## Worked problem: mixed surface and grain-boundary term in a thick film

**Problem.** A ruthenium film of thickness $d$ = 60 nm with grain size $D$ = 80 nm is represented by a model metal with a spherical Fermi surface. All results are the model's. Assumed parameters:

- bulk resistivity $\rho_0$ = 8.0 × 10⁻⁸ Ω m
- bulk mean free path $\lambda$ = 6 nm
- grain-boundary reflection coefficient $R$ = 0.25
- specular fraction at both surfaces $p$ = 0.2

Derive the leading deviation from Matthiessen's rule (additive resistivity corrections) and evaluate it.

**Solution.**

**1. Premises.** Degenerate electrons of charge $-e$, linear response, field $E$ along $x$, film in $0<z<d$. The unit vector $\mathbf n$ is the direction of motion. Grain boundaries are planes normal to $x$, described by the Mayadas–Shatzkes relaxation length

$$\Lambda=\frac{\lambda}{1+\alpha/|n_x|},\qquad \alpha=\frac{\lambda}{D}\,\frac{R}{1-R}.$$

**2. Surfaces.** Write the deviation from the Fermi function $f_0(\varepsilon)$ as $eEn_x\psi\,\partial f_0/\partial\varepsilon$. The Boltzmann equation becomes

$$n_z\,\partial_z\psi+\psi/\Lambda=1.$$

For $n_z>0$, partial specular reflection and mirror symmetry require $\psi(0)=p\,\psi(d)$. With $t=d/(\Lambda|n_z|)$,

$$\psi=\Lambda\left[1-\frac{(1-p)\,e^{-tz/d}}{1-pe^{-t}}\right].$$

The thickness average, for either sign of $n_z$, is

$$\bar\psi=\Lambda\left[1-\frac{1-p}{t}\,B\right],\qquad B=\frac{1-e^{-t}}{1-pe^{-t}}.$$

Since $t\ge d/\lambda$, we have $0\le1-B\le e^{-d/\lambda}$, a bound equal to 4.5 × 10⁻⁵ here. Thick film: set $B=1$.

**3. Conductivity.** With $\langle\cdot\rangle$ the average over directions and $s=(1-p)\lambda/d$,

$$\frac{\rho_0}{\rho}=\frac{3}{\lambda}\langle n_x^2\bar\psi\rangle=G(\alpha)-s\,S(\alpha).$$

Put $u=|n_x|$. The average of $|n_z|$ around the $x$ axis is $(2/\pi)\sqrt{1-u^2}$, so

$$G=3\int_0^1\frac{u^3\,du}{u+\alpha}=1-\frac32\alpha+3\alpha^2-3\alpha^3\ln\left(1+\frac1\alpha\right),$$

$$S=3\left\langle n_x^2|n_z|\frac{\Lambda^2}{\lambda^2}\right\rangle=\frac6\pi\int_0^1\frac{u^4\sqrt{1-u^2}}{(u+\alpha)^2}\,du.$$

For $\alpha\ll1$,

$$S=\frac6\pi\int_0^1(u^2-2\alpha u)\sqrt{1-u^2}\,du+O(\alpha^2)=\frac38-\frac4\pi\alpha+O(\alpha^2).$$

**4. Mixed term.** Invert for $s\ll1$:

$$\frac{\rho}{\rho_0}=\frac1G+s\,\frac{S}{G^2}+O(s^2),\qquad \frac1{G^2}=1+3\alpha+O(\alpha^2).$$

The separate corrections are $\Delta\rho_{\rm gb}=\rho(\alpha,0)-\rho_0\simeq\frac32\alpha\rho_0$ and $\Delta\rho_{\rm s}=\rho(0,s)-\rho_0\simeq\frac38s\rho_0$. Define $\Delta\rho_{\rm mix}=\rho-\rho_0-\Delta\rho_{\rm gb}-\Delta\rho_{\rm s}$. To first order in $s$ it equals $\rho_0s\,(S/G^2-3/8)$. Hence, to leading order for $\alpha\ll1$ and $\lambda\ll d$,

$$\boxed{\frac{\Delta\rho_{\rm mix}}{\rho_0}\simeq\left(\frac98-\frac4\pi\right)\alpha\,(1-p)\frac{\lambda}{d}}$$

The coefficient is −0.148. The part $9/8$ comes from inverting the conductivity; the part $-4/\pi$ comes from the shortening of $\Lambda$ in the surface term.

A direction-independent $\Lambda$ would give $S=\frac38G^2$ and no mixed term at first order in $s$. The leading violation therefore stems from the angular dependence of grain-boundary scattering.

**5. Numbers.** The data give $\lambda/D$ = 0.0750 and $\lambda/d$ = 0.100, so $\alpha$ = 0.0250 and $s$ = 0.0800. The leading mixed term is

$\Delta\rho_{\rm mix}\simeq$ (−0.148) × 0.0250 × 0.0800 × 8.0 × 10⁻⁸ Ω m = −2.37 × 10⁻¹¹ Ω m.

Without expanding in $\alpha$ or $s$, the integrals of step 3 give $G$ = 0.96420 and $S$ = 0.34560, and:

| Quantity | Formula | Value (Ω m) |
|---|---|---|
| $\Delta\rho_{\rm gb}$ | $\rho_0(1/G-1)$ | 2.970 × 10⁻⁹ |
| $\Delta\rho_{\rm s}$ | $\rho_0[1/(1-3s/8)-1]$ | 2.474 × 10⁻⁹ |
| Matthiessen sum | $\Delta\rho_{\rm gb}+\Delta\rho_{\rm s}$ | 5.444 × 10⁻⁹ |
| Combined correction | $\rho_0[1/(G-sS)-1]$ | 5.420 × 10⁻⁹ |
| $\Delta\rho_{\rm mix}$ | combined minus sum | −2.48 × 10⁻¹¹ |

The model film has $\rho$ = 8.54 × 10⁻⁸ Ω m. Its combined correction lies slightly below the Matthiessen sum, by 0.46 % of that sum.

How far in $\alpha$ can the leading term be trusted? The plot compares it, at fixed $s$ = 0.0800, with the first-order form $s\,(S/G^2-3/8)$ and with the unexpanded $\Delta\rho_{\rm mix}/\rho_0$. All three are negative and lie close together at this film's $\alpha$ = 0.0250, where the higher orders in $\alpha$ and in $s$ partly cancel, but at larger $\alpha$ the leading term increasingly overestimates the size of the deviation.

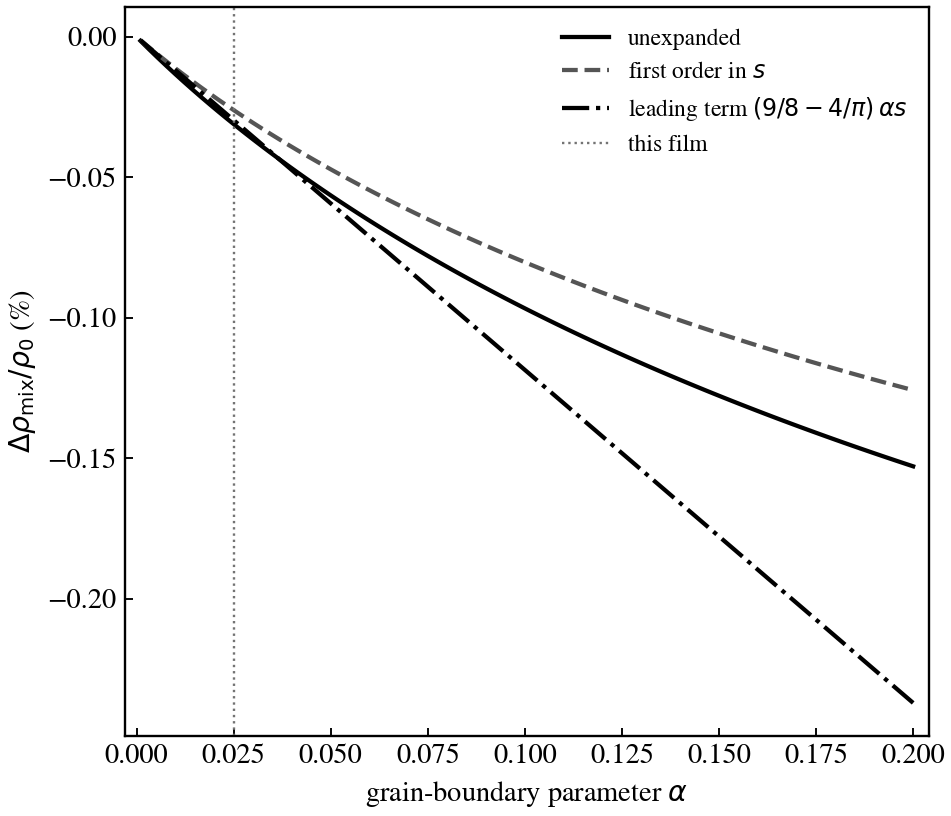

